\section*{How fast does the field diverge at the bottom corner of a gate foot?}

\subsection*{Question}

I am modelling the off state of a lateral transistor. The foot of the metal gate stands on AlN, its side wall is vertical, and aluminium oxide fills the space beside the wall and above the AlN surface. With a perfectly sharp corner the field at the bottom edge of the foot diverges. Which power of the distance $r$ from the corner does it follow, and how do the two permittivities enter? The AlN carries polarisation charge and may be doped, so I would also like to see whether these charges change the power.

\subsection*{Answer}

With $\varepsilon_s$ for the semiconductor and $\varepsilon_i$ for the insulator, the field follows
\begin{equation}
E\propto r^{\nu-1},\qquad \tan^2\frac{\pi\nu}{2}=1+\frac{2\varepsilon_i}{\varepsilon_s},\qquad 0<\nu<1 .
\label{eq:result}
\end{equation}
For a uniaxial semiconductor with its $c$ axis normal to the surface, $\varepsilon_s$ is the geometric mean of the two principal permittivities. Uniform fixed charge leaves $\nu$ unchanged. The derivation removes the charge, then the anisotropy, and then solves an angular eigenvalue problem.

\subsubsection*{Premises and conventions}

The structure is uniform along the gate width, so the problem is two-dimensional. The origin is the corner, $x$ points along the surface away from the foot, and $y$ points upwards. Near the origin:
\begin{itemize}
\item the metal fills $x<0$, $y>0$ and is an equipotential;
\item the insulator fills $x>0$, $y>0$, is isotropic and carries no volume charge;
\item the semiconductor fills $y<0$, with permittivity $\varepsilon_\parallel$ along $y$ (the $c$ axis) and $\varepsilon_\perp$ along $x$;
\item the semiconductor holds a uniform fixed charge density $\rho$, and its interface with the insulator holds a uniform fixed sheet charge $\sigma$;
\item both dielectrics are linear, and there is no mobile charge.
\end{itemize}
The permittivities are absolute, but the exponent depends on their ratio, so relative values may be inserted there. A uniform fixed polarisation $P_0$ of the semiconductor along $+y$ is counted as a contribution $+P_0$ to $\sigma$. The potential $\Phi$ is measured from the metal, so $\Phi=0$ on both metal faces. It is bounded near the corner and continuous across every interface, which excludes a line charge at the corner and dipole layers at the interfaces. The field is $\mathbf E=-\nabla\Phi$.

\subsubsection*{Step 1: remove the fixed charge}

Gauss's law gives $\varepsilon_\perp\Phi_{xx}+\varepsilon_\parallel\Phi_{yy}=-\rho$ in the semiconductor. At the semiconductor--insulator interface it gives
\begin{equation}
\varepsilon_iE_y(0^+)-\varepsilon_\parallel E_y(0^-)=\sigma .
\end{equation}
Consider the function
\begin{equation}
\Phi_p=
\begin{cases}
0, & y>0,\\[2pt]
\dfrac{\sigma y}{\varepsilon_\parallel}-\dfrac{\rho y^2}{2\varepsilon_\parallel}, & y\le 0 .
\end{cases}
\label{eq:particular}
\end{equation}
It vanishes on both metal faces and is continuous at $y=0$. Its second derivative below the surface is $-\rho/\varepsilon_\parallel$, as the volume equation demands. Its slope at $y=0^-$ is $\sigma/\varepsilon_\parallel$, so $E_y(0^-)=-\sigma/\varepsilon_\parallel$, while $E_y(0^+)=0$. The jump condition is therefore satisfied too.

The difference $\psi=\Phi-\Phi_p$ obeys the same problem without charge:
\begin{align}
\psi_{xx}+\psi_{yy}&=0 && \text{in the insulator},\\
\varepsilon_\perp\psi_{xx}+\varepsilon_\parallel\psi_{yy}&=0 && \text{in the semiconductor},\label{eq:aniso}\\
\varepsilon_i\,\psi_y(0^+)&=\varepsilon_\parallel\,\psi_y(0^-) && \text{at } y=0,\ x>0,\label{eq:flux}
\end{align}
with $\psi$ continuous and $\psi=0$ on the metal. The field of $\Phi_p$ is bounded near the corner, so any divergence belongs to $\psi$.

\subsubsection*{Step 2: remove the anisotropy}

Define a new vertical coordinate $Y$ by
\begin{equation}
Y=y\ \ (y>0),\qquad Y=y\sqrt{\varepsilon_\perp/\varepsilon_\parallel}\ \ (y<0).
\end{equation}
Below the surface, $\varepsilon_\parallel\psi_{yy}=\varepsilon_\perp\psi_{YY}$, and \eqref{eq:aniso} becomes $\psi_{xx}+\psi_{YY}=0$. The normal flux becomes
\begin{equation}
\varepsilon_\parallel\psi_y=\varepsilon_\parallel\sqrt{\frac{\varepsilon_\perp}{\varepsilon_\parallel}}\;\psi_Y=\varepsilon_s\psi_Y,\qquad
\varepsilon_s\equiv\sqrt{\varepsilon_\parallel\varepsilon_\perp}.
\label{eq:eff}
\end{equation}
The stretch leaves the line $y=0$ and every $x$ on it in place. The lower half-plane thus remains a half-plane, and the two sides still meet point by point. An isotropic semiconductor is the case $\varepsilon_\parallel=\varepsilon_\perp=\varepsilon_s$.

Now use polar coordinates $x=R\cos\theta$, $Y=R\sin\theta$. The semiconductor occupies $-\pi<\theta<0$ and the insulator $0<\theta<\pi/2$. The metal faces are $\theta=-\pi$ and $\theta=\pi/2$. Let $\varepsilon(\theta)$ equal $\varepsilon_s$ for $\theta<0$ and $\varepsilon_i$ for $\theta>0$. Condition \eqref{eq:flux} then says that $\varepsilon\,\partial_\theta\psi$ is continuous at $\theta=0$.

\subsubsection*{Step 3: expand in powers of the radius}

Let $f_n(\theta)$ and $\mu_n$ be the solutions of
\begin{equation}
(\varepsilon f')'+\mu^2\varepsilon f=0,\qquad f(-\pi)=f(\pi/2)=0,
\label{eq:sl}
\end{equation}
with $f$ and $\varepsilon f'$ continuous. This is a regular Sturm--Liouville problem with positive, piecewise constant coefficients, so its eigenfunctions are complete and orthogonal with weight $\varepsilon$. Multiplying by $f$ and integrating by parts gives
\begin{equation}
\mu^2\int_{-\pi}^{\pi/2}\varepsilon f^2\,d\theta=\int_{-\pi}^{\pi/2}\varepsilon f'^2\,d\theta>0 .
\end{equation}
The right side is positive because $f'=0$ everywhere would make $f$ a constant, and the end conditions would make that constant zero. Hence each $\mu_n$ can be taken positive.

The component of $\psi$ along $f_n$ is
\begin{equation}
a_n(R)=\frac{\int\varepsilon f_n\psi\,d\theta}{\int\varepsilon f_n^2\,d\theta}.
\end{equation}
Laplace's equation in polar form reads $R\,\partial_R(R\,\partial_R\psi)=-\partial_\theta^2\psi$. Insert it and integrate by parts twice. The terms at the ends vanish because $f_n$ and $\psi$ vanish there, and the terms at $\theta=0$ cancel because $f_n$, $\psi$, $\varepsilon f_n'$ and $\varepsilon\,\partial_\theta\psi$ are continuous. What remains is
\begin{equation}
R\,(R\,a_n')'=\mu_n^2a_n\quad\Rightarrow\quad a_n=\alpha_nR^{\mu_n}+\beta_nR^{-\mu_n}.
\end{equation}
A bounded $\psi$ has bounded $a_n$, so $\beta_n=0$ and
\begin{equation}
\psi=\sum_n\alpha_nR^{\mu_n}f_n(\theta).
\label{eq:series}
\end{equation}
The term with exponent $\mu_n$ has a gradient proportional to $R^{\mu_n-1}$. It diverges at the corner if $\mu_n<1$.

\subsubsection*{Step 4: find the exponents}

The solutions of \eqref{eq:sl} that vanish on the respective metal faces are
\begin{equation}
f=
\begin{cases}
A\sin[\mu(\pi/2-\theta)], & 0<\theta<\pi/2,\\
B\sin[\mu(\pi+\theta)], & -\pi<\theta<0 .
\end{cases}
\end{equation}
Continuity of $f$ and of $\varepsilon f'$ at $\theta=0$ requires
\begin{align}
A\sin\frac{\pi\mu}{2}-B\sin\pi\mu&=0,\label{eq:c1}\\
\varepsilon_iA\cos\frac{\pi\mu}{2}+\varepsilon_sB\cos\pi\mu&=0.\label{eq:c2}
\end{align}
The plus sign in \eqref{eq:c2} arises because the insulator solution depends on $-\theta$. Nonzero $(A,B)$ exist if and only if the determinant vanishes:
\begin{equation}
\varepsilon_s\sin\frac{\pi\mu}{2}\cos\pi\mu+\varepsilon_i\cos\frac{\pi\mu}{2}\sin\pi\mu=0 .
\end{equation}
Substitute $\sin\pi\mu=2\sin(\pi\mu/2)\cos(\pi\mu/2)$ and then $2\cos^2(\pi\mu/2)=1+\cos\pi\mu$:
\begin{equation}
\sin\frac{\pi\mu}{2}\,\bigl[(\varepsilon_s+\varepsilon_i)\cos\pi\mu+\varepsilon_i\bigr]=0 .
\label{eq:factor}
\end{equation}

The first factor gives $\mu=2,4,6,\dots$. For the second, define
\begin{equation}
\nu=\frac1\pi\arccos\!\left(-\frac{\varepsilon_i}{\varepsilon_s+\varepsilon_i}\right).
\label{eq:nu}
\end{equation}
The argument lies between $-1$ and $0$, so $1/2<\nu<1$. The positive roots of the second factor are $\nu,\,2-\nu,\,2+\nu,\,4-\nu,\dots$. Of all the exponents, $\nu$ alone is below 1, and the next one is $2-\nu>1$.

To obtain the tangent form, use the half-angle identity
\begin{equation}
\tan^2\frac{\pi\nu}{2}=\frac{1-\cos\pi\nu}{1+\cos\pi\nu}
=\frac{\varepsilon_s+2\varepsilon_i}{\varepsilon_s}=1+\frac{2\varepsilon_i}{\varepsilon_s}.
\end{equation}
Since $\tan(\pi\nu/2)$ is positive and increasing on $0<\nu<1$, this equation has one root there.

\subsubsection*{Step 5: obtain the field}

Normalise the first eigenfunction to $f_1(0)=1$:
\begin{equation}
f_1=
\begin{cases}
\dfrac{\sin[\nu(\pi/2-\theta)]}{\sin(\pi\nu/2)}, & 0\le\theta\le\pi/2,\\[10pt]
\dfrac{\sin[\nu(\pi+\theta)]}{\sin\pi\nu}, & -\pi\le\theta\le0 .
\end{cases}
\end{equation}
Writing $K$ for its coefficient, \eqref{eq:series} gives, as $R\to0$,
\begin{equation}
\psi=K R^{\nu}f_1(\theta)+O(R^{2-\nu}).
\label{eq:leading}
\end{equation}
The series can be differentiated term by term inside a circle $R=R_0$ on which it holds. There the coefficients $\alpha_nR_0^{\mu_n}$ are bounded for normalised $f_n$, and the factors $\mu_n(R/R_0)^{\mu_n}$ form a convergent sum because the $\mu_n$ grow linearly with $n$. The remainder in \eqref{eq:leading} therefore contributes a field of order $R^{1-\nu}$, which vanishes at the corner.

The gradient of the leading term in the $(x,Y)$ plane has magnitude
\begin{equation}
|K|R^{\nu-1}\sqrt{\nu^2f_1^2+f_1'^2}=
\begin{cases}
\nu|K|R^{\nu-1}/\sin(\pi\nu/2), & \text{insulator},\\
\nu|K|R^{\nu-1}/\sin\pi\nu, & \text{semiconductor}.
\end{cases}
\end{equation}
It is nonzero in every direction if $K\ne0$. Returning from $Y$ to $y$ multiplies the vertical component by a positive constant, and along any fixed ray $R$ is proportional to the true distance $r$. Hence $E\propto r^{\nu-1}$ on each ray, which proves \eqref{eq:result}.

The amplitude $K$ depends on the bias and on the rest of the device. A sufficient condition for $K\ne0$ follows from the projection in Step 3. The function $f_1$ is positive between the metal faces, because the arguments of its sines lie between $0$ and $\pi$. If $\psi$ has one sign on an arc around the corner and is not identically zero there, the integral $\int\varepsilon f_1\psi\,d\theta$ cannot vanish.

On the semiconductor--insulator interface the horizontal field has the simple form
\begin{equation}
E_x(x)=-\nu K x^{\nu-1}+O(x^{1-\nu}),\qquad x\to0^+,
\label{eq:ex}
\end{equation}
because $\Phi_p=0$ at $y=0$ and contributes nothing to $E_x$.

\subsubsection*{What the insulator does}

Write \eqref{eq:nu} as $\cos\pi\nu=-q/(1+q)$ with $q=\varepsilon_i/\varepsilon_s$. As $q$ increases from $0$ to infinity, the right side falls from $0$ to $-1$, so $\nu$ rises from $1/2$ towards $1$. A larger insulator permittivity therefore weakens the power of the divergence. Equal permittivities give $\cos\pi\nu=-1/2$ and $\nu=2/3$, the exponent of a right-angled metal edge in a uniform dielectric.

The exponent $\nu$ rises most steeply, on a logarithmic scale of $q$, where the two permittivities are comparable, and flattens towards both ends. The plot shows $\nu$ from \eqref{eq:nu} against $q=\varepsilon_i/\varepsilon_s$, the only parameter that enters. The marked lines meet on the curve at equal permittivities, where $\nu=2/3$.

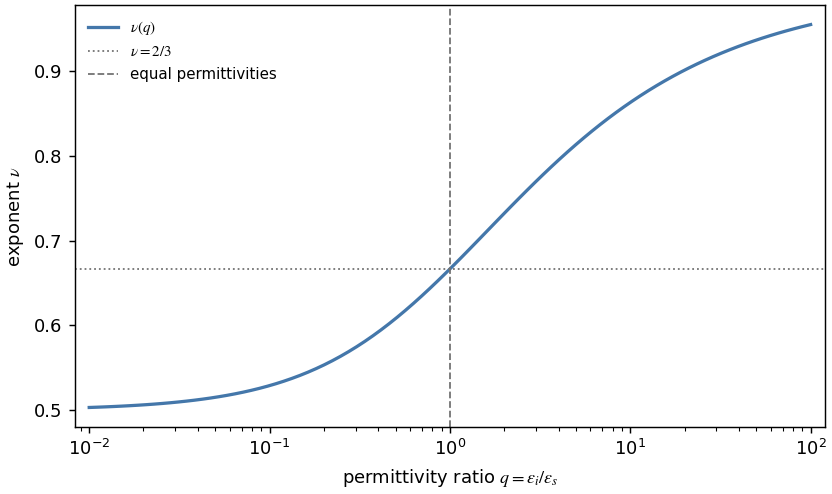

\subsubsection*{Numbers for a foot on AlN beside aluminium oxide}

The compiled static relative permittivity of AlN along $c$ is 9.21 (Feneberg 2013). I take an assumed in-plane value of 8 and an assumed relative permittivity of 9 for the aluminium oxide, so the results below belong to this model. Equation \eqref{eq:eff} gives
\begin{equation}
\frac{\varepsilon_s}{\varepsilon_0}=\sqrt{9.21\times8}=8.58,
\end{equation}
where $\varepsilon_0$ is the vacuum permittivity. Equation \eqref{eq:nu} then yields
\begin{equation}
\nu=\frac1\pi\arccos\!\left(-\frac{9}{8.58+9}\right)=0.671,\qquad \nu-1=-0.329.
\end{equation}

Compare the leading term of \eqref{eq:ex} at two points on the AlN--oxide interface, 20 nm and 2 nm from the corner. The unknown amplitude $K$ cancels:
\begin{equation}
\frac{E_x(2\ \mathrm{nm})}{E_x(20\ \mathrm{nm})}
=\left(\frac{20}{2}\right)^{1-\nu}=2.13.
\end{equation}
In this model, moving from the farther point to the nearer one multiplies the singular part of the horizontal field by 2.13.